LOW-INJECTION LIFETIME AGAINST FERMI LEVEL: THE FOUR SHOCKLEY–READ REGIONS

Student: A centre has fixed capture coefficients and a fixed density. Why should its recombination lifetime depend on the Fermi level?

Lecturer: Because the centre needs both an electron and a hole, and the Fermi level EF sets the filled fraction and the carrier densities on which the capture rates depend. Here are the premises.

(a) There are Nt identical centres per volume. Each is either empty or filled with one electron, and f is the filled fraction. All recombination goes through them.
(b) Both bands obey Boltzmann statistics: n0 = Nc exp[−(Ec − EF)/kT] and p0 = Nv exp[−(EF − Ev)/kT]. The subscript 0 on n, p and f means equilibrium.
(c) The capture coefficients cn and cp are constants, and the emission coefficients keep their equilibrium values under illumination.
(d) The crystal is uniform, neutral and steadily illuminated, and the dopant charge is fixed.

Two conventions: Et is the value of EF at which f0 = 1/2, so any degeneracy factor is contained in Et. Ei is the value of EF at which n0 = p0 = ni.

Student: Then write the rates.

Lecturer: Electrons are captured at the rate cn n Nt (1 − f) and emitted at en Nt f. Holes are captured at cp p Nt f and emitted at ep Nt (1 − f). In equilibrium, detailed balance cancels each pair separately. With (1 − f0)/f0 = exp[(Et − EF)/kT],

en = cn n0 (1 − f0)/f0 = cn n1, where n1 = Nc exp[−(Ec − Et)/kT],
ep = cp p0 f0/(1 − f0) = cp p1, where p1 = Nv exp[−(Et − Ev)/kT].

So n1 and p1 are the carrier densities that would exist with EF at Et, and n1 p1 = n0 p0 = ni².

Under steady illumination f is constant, so the net electron capture equals the net hole capture:

cn [n (1 − f) − n1 f] = cp [p f − p1 (1 − f)].

Solving for f gives

f = (cn n + cp p1)/D, 1 − f = (cn n1 + cp p)/D, D = cn (n + n1) + cp (p + p1).

Put this into the electron rate. The terms in cn n n1 cancel, leaving

U = Nt cn cp (np − ni²)/D.

Define τp0 = 1/(cp Nt) and τn0 = 1/(cn Nt). Then

U = (np − ni²) / [τp0 (n + n1) + τn0 (p + p1)].

Student: Now you will set the excess densities equal. But in nearly intrinsic material the centres may outnumber the carriers. Doesn't the trapped charge spoil that?

Lecturer: Let's check. Neutrality with fixed dopant charge requires Δp = Δn + Nt Δf. To first order, differentiating f gives

Δf = [cn (1 − f0) Δn − cp f0 Δp]/D,

with D taken at equilibrium. Therefore

Δp/Δn = [1 + Nt cn (1 − f0)/D] / [1 + Nt cp f0/D].

Since D is larger than cn n1, the two corrections are smaller than Nt/n1 and r Nt/n1, where r = cp/cn = τn0/τp0. So it is enough that Nt and r Nt are small against n1. I add the premise

(e) Nt ≪ n1 and r Nt ≪ n1,

and then Δn = Δp = Δ to leading order.

Student: Fine. And low injection?

Lecturer: It means the limit Δ → 0 of τ = Δ/U. The numerator of U is (n0 + Δ)(p0 + Δ) − n0 p0 = Δ (n0 + p0 + Δ). One factor Δ cancels, and the limit is

τ = [τp0 (n0 + n1) + τn0 (p0 + p1)] / (n0 + p0).

Student: That is one smooth formula. Where do four regions come from?

Lecturer: From a level in the upper half of the gap, far enough above Ei that

(f) n1 ≫ ni and n1 ≫ r ni.

Write the numerator as τp0 (n0 + n1 + r p0 + r p1). Because p1 = ni²/n1 is smaller than ni, the term r p1 is small against n1 at every EF.

Take EF above Ei first. There p0 is below ni, so r p0 is also small against n1. What remains is τp0 (n0 + n1)/(n0 + p0). Once EF is several kT above Ei, p0 drops out of the denominator, since p0/n0 = exp[−2(EF − Ei)/kT]. Hence

τ ≈ τp0 (1 + n1/n0).

Region 1, EF above Et: n0 ≫ n1, so τ ≈ τp0.
Region 2, EF between Ei and Et: n0 ≪ n1, so τ ≈ τp0 n1/n0.

Now take EF below Ei. There n0 is below ni and so small against n1. What remains is τp0 (n1 + r p0)/(n0 + p0), and several kT below Ei

τ ≈ τp0 n1/p0 + τn0.

Region 3, weakly p-type: r p0 ≪ n1, so τ ≈ τp0 n1/p0.
Region 4, strongly p-type: r p0 ≫ n1, so τ ≈ τn0.

Student: I object to region 3. In p-type material the scarce carrier is the electron. Why does the hole-capture time τp0 appear there?

Lecturer: Follow one captured electron. A hole reaches it at the rate cp p0, while it is re-emitted at the rate cn n1. The capture leads to recombination with probability cp p0/(cp p0 + cn n1). The centres are nearly all empty, so an electron is captured after a mean time τn0, and the lifetime is τn0 divided by that probability:

τ = τn0 (1 + cn n1/(cp p0)) = τn0 + τp0 n1/p0.

The coefficient cn cancels from the second term, because it speeds up capture and re-emission equally. In region 3 re-emission wins and hole capture is the bottleneck. In region 4 nearly every captured electron recombines.

Student: And region 2, in the same language?

Lecturer: A hole can be captured by a filled centre, and the filled fraction is about n0/n1. The waiting time τp0 is stretched by n1/n0.

Student: So the boundary between regions 3 and 4 is the mirror image of Et about Ei?

Lecturer: If r = 1. In general it lies where the two rates are equal, cp p0 = cn n1. With p0 = ni exp[(Ei − EF)/kT] and n1 = ni exp[(Et − Ei)/kT], this gives

EF = Ei − (Et − Ei) + kT ln r.

At that point τ ≈ 2 τn0, just as τ ≈ 2 τp0 at EF = Et.

Student: There is still a mismatch in the middle. Take region 2 down to Ei and I get τp0 n1/ni. Is that the peak?

Lecturer: No, you dropped p0 from the denominator, and at Ei it equals n0. The sum is 2ni, which halves your value. Let's find the maximum without approximating the lifetime formula. Set x = (EF − Ei)/kT, so that n0 = ni exp(x) and p0 = ni exp(−x), and define

C = (τp0 n1 + τn0 p1)/ni.

The lifetime becomes

τ = ½(τp0 + τn0) + ½(τp0 − τn0) tanh x + ½ C / cosh x.

Since tanh² x + 1/cosh² x = 1, the last two terms are half the scalar product of the vector (τp0 − τn0, C) with a unit vector. Their sum is largest when the two vectors are parallel:

sinh xm = (τp0 − τn0)/C,
τmax = ½ { τp0 + τn0 + √[(τp0 − τn0)² + C²] }.

By premise (f), C is approximately τp0 n1/ni and is large against both τp0 and τn0. So xm is close to zero, and

τmax ≈ τp0 n1/(2 ni).

Student: Show me numbers. Take a model centre in silicon.

Lecturer: Its level is assumed to be Et = Ec − 0.17 eV, and the temperature is 300 K. The gap is 1.12 eV (compiled value at that temperature, listed by Wing, 2021). The other parameters of the model are also assumed: Nc = Nv = 3 × 10¹⁹ cm⁻³, Nt = 10¹³ cm⁻³, cn = 10⁻⁸ cm³/s and cp = 10⁻⁷ cm³/s. The lifetimes below therefore belong to the model.

Equal Nc and Nv put Ei at midgap, so Et − Ei = Eg/2 − (Ec − Et) = 0.390 eV. Then

ni = Nc exp(−Eg/2kT) = 1.17 × 10¹⁰ cm⁻³,
n1 = 4.18 × 10¹⁶ cm⁻³,
p1 = 3290 cm⁻³,
τp0 = 1.00 µs, τn0 = 10.0 µs, r = 10.0.

Student: There it is: Nt is larger than ni.

Lecturer: And the bounds on the two corrections are Nt/n1 = 2.4 × 10⁻⁴ and r Nt/n1 = 0.0024, so premise (e) holds. For premise (f), ni/n1 = 2.8 × 10⁻⁷ and r ni/n1 = 2.8 × 10⁻⁶.

Now choose one majority density in each region. "Short" is the regional expression, "full" the complete low-injection formula.

Region 1: n0 = 10¹⁸ cm⁻³, EF − Ei = 0.472 eV
  short τp0 = 1.00 µs; full 1.04 µs
Region 2: n0 = 10¹⁴ cm⁻³, EF − Ei = 0.234 eV
  short τp0 n1/n0 = 418 µs; full 419 µs
Region 3: p0 = 10¹⁴ cm⁻³, EF − Ei = −0.234 eV
  short τp0 n1/p0 = 418 µs; full 428 µs
Region 4: p0 = 10¹⁸ cm⁻³, EF − Ei = −0.472 eV
  short τn0 = 10.0 µs; full 10.0 µs

The largest relative difference in these four pairs is 4.2 %. The boundary between regions 3 and 4 lies at p0 = n1/r = 4.18 × 10¹⁵ cm⁻³, or EF − Ei = −0.330 eV.

Student: And the peak?

Lecturer: The short form τp0 n1/(2 ni) gives 1.78 s, and the full maximum is 1.78 s.

Student: More than a second, from centres with a hole-capture time of 1.00 µs?

Lecturer: Yes. At EF = Ei the filled fraction is about ni/n1, so hole capture is slowed by n1/ni. Electrons and holes are equally abundant there, which supplies the factor ½. The product, n1/(2 ni) = 1.78 × 10⁶, carries τp0 up to the peak.

The lifetime in n-type material is compared here with that in p-type material of the same majority density, both from the full low-injection formula for the model centre at 300 K, with Et, Nt, cn and cp held fixed. Starting close to the peak at EF = Ei, the two curves fall together through regions 2 and 3. They then part: the p-type curve levels off at τn0 = 10.0 µs in region 4, while the n-type curve falls further, towards τp0 = 1.00 µs in region 1.

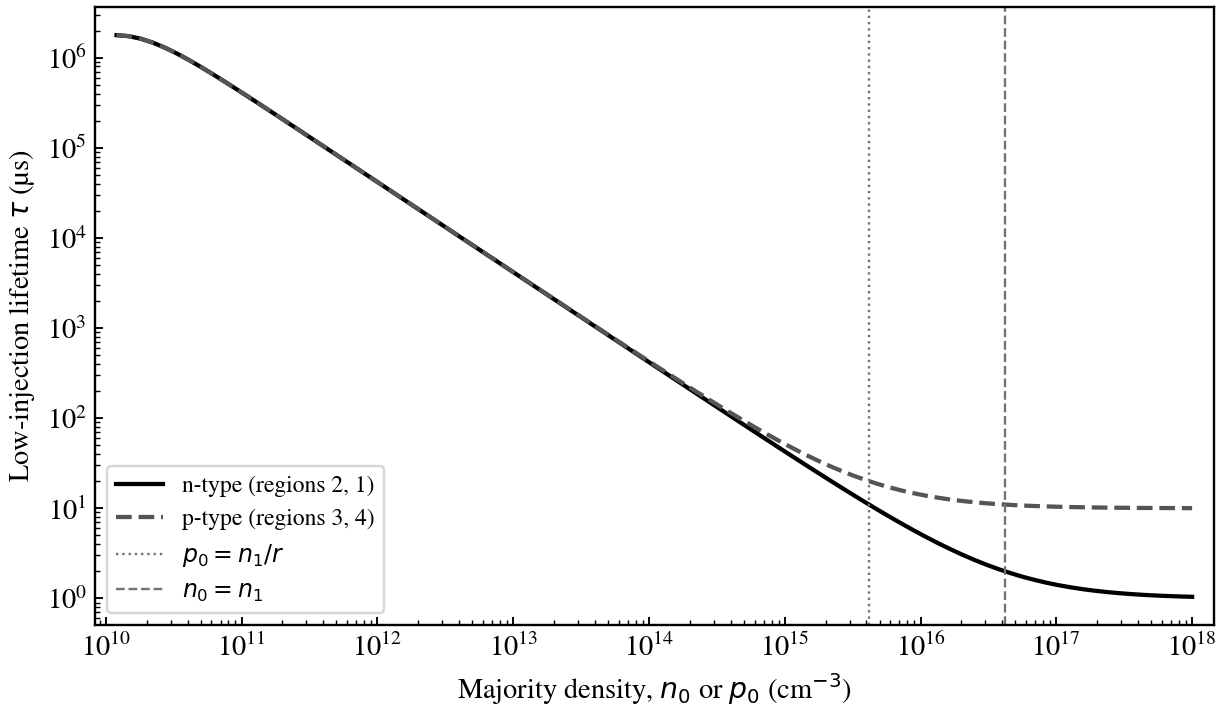

